# How do copper-ion arrival and the cathode field in an oxide respond to voltage, thickness and temperature?

**Question.** A barrier-free copper anode lies on a model oxide film of 100 nm, with 10 V across it at 250 °C. The anode supplies as many positive copper ions as the field can draw in. The ions drift with an assumed mobility of 10⁻¹⁵ cm²/(V s), and diffusion is left out. For the cathode field before the ions arrive I have

$$E_c(t)=\frac{V/d}{1-\mu Vt/(2d^2)} .$$

I now want to change one thing at a time:

- raise the voltage to 15 V
- thin the film to 50 nm, at the same voltage or at the same mean field
- cool the film to 200 °C
- double the permittivity
- add a barrier that passes a mere trace of ions.

Which way does each change push the arrival time and the cathode field, and by how much? If the film fails at a fixed cathode field, does the time to failure follow the arrival time?

---

## Answer

The arrival time scales as $d^2/(\mu V)$, and the cathode field on arrival scales as $V/d$. Cooling therefore delays the ions without changing the field they produce on arrival. The time to reach a fixed field follows a different law, and it can respond much more strongly to voltage and thickness.

### The result behind the predictions

Let $x$ run from the anode at $0$ to the cathode at $d$, with $E$ positive in that direction. The film is planar and initially free of ions. A constant voltage $V$ is applied at $t=0$, copper ions are the sole mobile charge, and $\mu$ does not depend on field or position. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$.

As long as the field at the anode points into the film, more ions enter, and their charge lowers that field. An unlimited source without diffusion therefore sets $E(0,t)=0$ for $t>0$. The total current density is the same at every $x$:

$$J=\rho\mu E+\varepsilon\frac{\partial E}{\partial t},\qquad \rho=\varepsilon\frac{\partial E}{\partial x}.$$

Integrate this over the film. The voltage is constant, so the displacement term integrates to zero, and

$$Jd=\varepsilon\mu\int_0^d E\,\frac{\partial E}{\partial x}\,dx=\frac{\varepsilon\mu E_c^2}{2}.$$

Before arrival there are no ions at the cathode, so the current there is pure displacement current, $J=\varepsilon\,dE_c/dt$. Equating the two expressions gives

$$\frac{dE_c}{dt}=\frac{\mu E_c^2}{2d},\qquad E_c(0)=\frac Vd .$$

Separation of variables gives $1/E_c=d/V-\mu t/(2d)$, which is the formula in the question.

The leading ions border a charge-free region, where the field is uniform and equal to $E_c$. The ions start as a thin sheet at the anode, but those in front feel a higher field than those behind. The sheet spreads, and the field at the leading edge is $E_c$. The front position $x_f$ therefore obeys

$$\frac{dx_f}{dt}=\mu E_c,\qquad x_f=-2d\ln\!\left(1-\frac{\mu Vt}{2d^2}\right).$$

Setting $x_f=d$ gives the arrival time and the field at that moment:

$$t_a=2\left(1-e^{-1/2}\right)\frac{d^2}{\mu V},\qquad E_c(t_a)=e^{1/2}\,\frac Vd .$$

The numerical factors are 0.787 and 1.65. For the original film, $t_a$ is 7870 s, and the cathode field rises from 0.100 V/nm to 0.165 V/nm.

I will also compare the fields at a fixed time of 1800 s. It is convenient to define

$$\theta=\frac{\mu Vt}{2d^2},\qquad E_c=\frac{V}{d}\,\frac{1}{1-\theta}.$$

In the original film $\theta$ is 0.0900 at that time, the front has moved 18.9 nm, and the cathode field is 0.110 V/nm.

### Change 1: a higher voltage

**Reasoning.** A higher voltage raises the field everywhere in proportion at corresponding stages of the motion. The ions move faster, so they arrive earlier. On arrival, the cathode field is larger in proportion to the voltage. At a fixed clock time there is an extra effect: the faster ions have also advanced further, so the field has been enhanced more. The field at fixed time must therefore rise more than in proportion to $V$.

**Calculation.** Going from 10 V to 15 V multiplies the arrival time by 0.667, to 5250 s. The arrival field is multiplied by 1.50, to 0.247 V/nm. At 1800 s the field is 0.173 V/nm, which is 1.58 times its original value at that time.

For small changes, differentiating at fixed $t$ gives

$$\frac{\partial\ln E_c}{\partial\ln V}=\frac{1}{1-\theta}.$$

At the chosen time this is 1.10 for the original film. A one percent increase in voltage thus raises the field by slightly more than one percent, and the response grows as the front advances.

### Change 2: a thinner film

**Reasoning at fixed voltage.** Thinning shortens the path and raises the mean field. Each effect contributes one factor of $d$ to the arrival time, so half the thickness gives a quarter of the time. The arrival field doubles. At a fixed clock time, the field more than doubles, because the front has also covered a larger fraction of the film.

**Calculation at fixed voltage.** For 50 nm the arrival time is 1970 s and the arrival field is 0.330 V/nm. The chosen time of 1800 s still precedes arrival, so the formula for $E_c(t)$ applies. It gives 0.312 V/nm, or 2.84 times the original field at that time.

The local response at fixed $V$ and $t$ is

$$\frac{\partial\ln E_c}{\partial\ln d}=-\frac{1+\theta}{1-\theta}.$$

For the original film at 1800 s this is −1.20.

**Reasoning at fixed mean field.** If the voltage is reduced along with the thickness, $V/d$ stays the same. The path is shorter, but the field scale is unchanged. The arrival time should then fall in proportion to $d$, and the arrival field should not change.

**Calculation at fixed mean field.** The voltage for the 50 nm film becomes 5 V. With $V=E_md$, where $E_m$ is the mean field,

$$t_a=2\left(1-e^{-1/2}\right)\frac{d}{\mu E_m}.$$

This gives 3930 s, half the original value. The arrival field remains 0.165 V/nm. At 1800 s, however, the cathode field is 0.122 V/nm, above its value in the thicker film, because the front has covered a larger fraction of the path.

### Change 3: a lower temperature

**Reasoning.** In this model, temperature enters through the mobility. Lower mobility slows the ions but leaves the sequence of field profiles unchanged: the same profiles appear later. Cooling must lengthen the arrival time and leave the arrival field alone. At a fixed clock time before arrival, the cooled film has a lower cathode field because less of the sequence has taken place.

**Calculation.** Take an activated mobility with an assumed activation energy $E_A$ of 1.0 eV:

$$\mu(T)=\mu(T_0)\exp\!\left[-\frac{E_A}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].$$

Here $T_0$ is the absolute temperature of the original film. Cooling from 250 °C to 200 °C multiplies the arrival time by 10.4, to 8.20 × 10⁴ s. The arrival field stays at 0.165 V/nm. At 1800 s the field is 0.101 V/nm, closer to the initial value $V/d$ than in the original film.

For a small temperature change,

$$\frac{d\ln t_a}{dT}=-\frac{E_A}{k_BT^2}.$$

At the original temperature, the arrival time falls at a rate of 4.24 percent per kelvin of heating.

### Change 4: a higher permittivity

**Reasoning.** With a higher permittivity, more charge is needed to bend the field by the same amount. An unlimited source supplies that charge. The field profile and the ion speed are therefore unchanged, and so are the arrival time and the cathode field. The charge and the current must increase.

**Calculation.** Neither $t_a$ nor $E_c$ contains $\varepsilon$. Gauss's law with zero anode field gives the ion charge per area in the film, and the integrated current equation gives the current density:

$$Q=\varepsilon E_c,\qquad J=\frac{\varepsilon\mu E_c^2}{2d}.$$

Let the assumed relative permittivity rise from 4 to 8. The ion charge at arrival then rises from 0.00584 C/m² to 0.0117 C/m². The current density just before arrival rises from 4.81 × 10⁻⁷ A/m² to 9.63 × 10⁻⁷ A/m². Both double.

### Change 5: a barrier that passes a trace of ions

**Reasoning.** The field rises at the cathode because ion charge bends the field. If the barrier passes so little charge that this bending can be left out, the cathode field stays at $V/d$. The ions lose the accelerating effect of the growing field ahead of them, so the first ions arrive later than in the barrier-free film.

**Calculation.** An ion entering at $t=0$ now moves at the constant speed $\mu V/d$. Its arrival time is

$$t_{\text{trace}}=\frac{d^2}{\mu V},$$

which is 10000 s, or 1.27 times the barrier-free value. The cathode field on arrival is 0.100 V/nm instead of 0.165 V/nm. Thus the barrier changes both the time and the field, whereas cooling changes the time alone.

### The five changes side by side

| Condition | Arrival time (s) | Cathode field at arrival (V/nm) | Cathode field at 1800 s (V/nm) |
|---|---:|---:|---:|
| original film | 7870 | 0.165 | 0.110 |
| higher voltage | 5250 | 0.247 | 0.173 |
| thinner, same voltage | 1970 | 0.330 | 0.312 |
| thinner, same mean field | 3930 | 0.165 | 0.122 |
| cooler | 8.20 × 10⁴ | 0.165 | 0.101 |
| higher permittivity | 7870 | 0.165 | 0.110 |
| trace of ions | 10000 | 0.100 | 0.100 |

### If failure occurs at a fixed cathode field

**Reasoning.** Suppose the film fails as soon as $E_c$ reaches a fixed value $E_{\text{th}}$. A voltage increase now acts twice. It starts the cathode field closer to the threshold, and it makes the field grow faster. The failure time must fall by a larger fraction than the arrival time. Thinning the film at fixed voltage has the same two effects. Cooling changes neither the starting field nor the threshold, so it stretches both times by the same factor.

**Calculation.** Solving $E_c(t)=E_{\text{th}}$ gives

$$t_{\text{th}}=\frac{2d}{\mu}\left(\frac dV-\frac1{E_{\text{th}}}\right),\qquad \frac Vd\le E_{\text{th}}\le e^{1/2}\frac Vd .$$

The upper limit ensures that the threshold is reached no later than the front arrives. Take an assumed threshold of 0.13 V/nm. The original film then reaches it after 4620 s, before the ions arrive.

Now make two modest changes, one at a time:

- **Voltage from 10 V to 11 V.** The arrival time falls by 9.09 percent. The failure time falls by 39.4 percent, to 2800 s.
- **Thickness from 100 nm to 95 nm at the original voltage.** The arrival time falls by 9.75 percent. The failure time falls by 25.6 percent, to 3430 s.

The reason is visible in the logarithmic derivatives. With $r=V/(dE_{\text{th}})$,

$$\frac{\partial\ln t_{\text{th}}}{\partial\ln V}=-\frac1{1-r},\qquad
\frac{\partial\ln t_{\text{th}}}{\partial\ln d}=\frac{2-r}{1-r}.$$

In the original film they are −4.33 and 5.33. The corresponding exponents for the arrival time are $-1$ and $2$. As the initial field approaches the threshold, $r$ approaches 1 and both failure-time responses grow without bound.

The voltage range also has two boundaries. At $V=dE_{\text{th}}$, here 13 V, the threshold is reached at the moment the voltage is applied. The increase to 15 V in Change 1 therefore leaves no waiting time. Below $V=e^{-1/2}dE_{\text{th}}$, here 7.88 V, the cathode field does not reach the threshold before the front arrives.

How far does the failure time depart from the arrival time as the voltage rises between these boundaries? The plot shows both times for a film of 100 nm, with the mobility held at 10⁻¹⁵ cm²/(V s) and the threshold at 0.13 V/nm. They nearly coincide at the lower boundary, but the failure time then falls much faster and reaches zero at the upper one, where the ions would still need 6050 s to arrive.

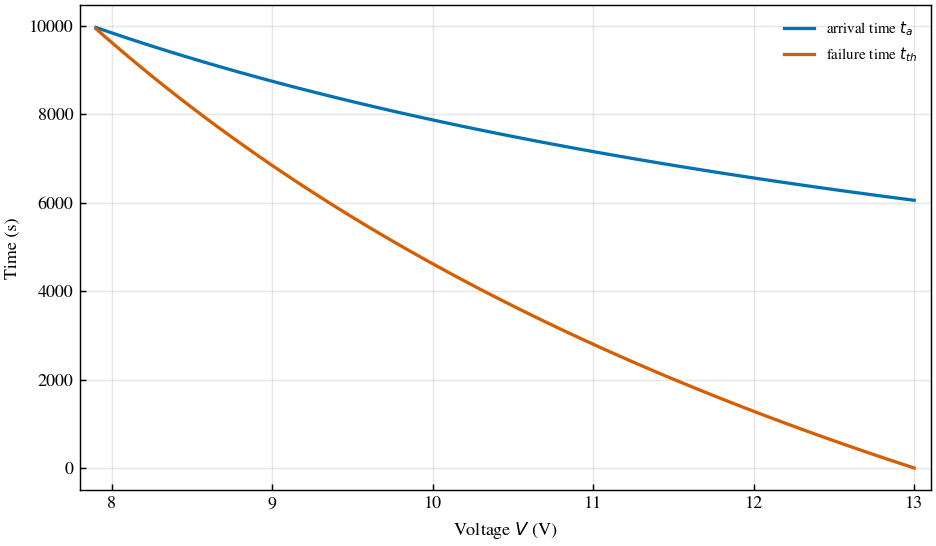

So the failure time follows the arrival time when mobility alone changes. When voltage or thickness changes alone, the distance between the initial field and the threshold changes too, and $t_{\text{th}}$ has to be calculated from its own formula.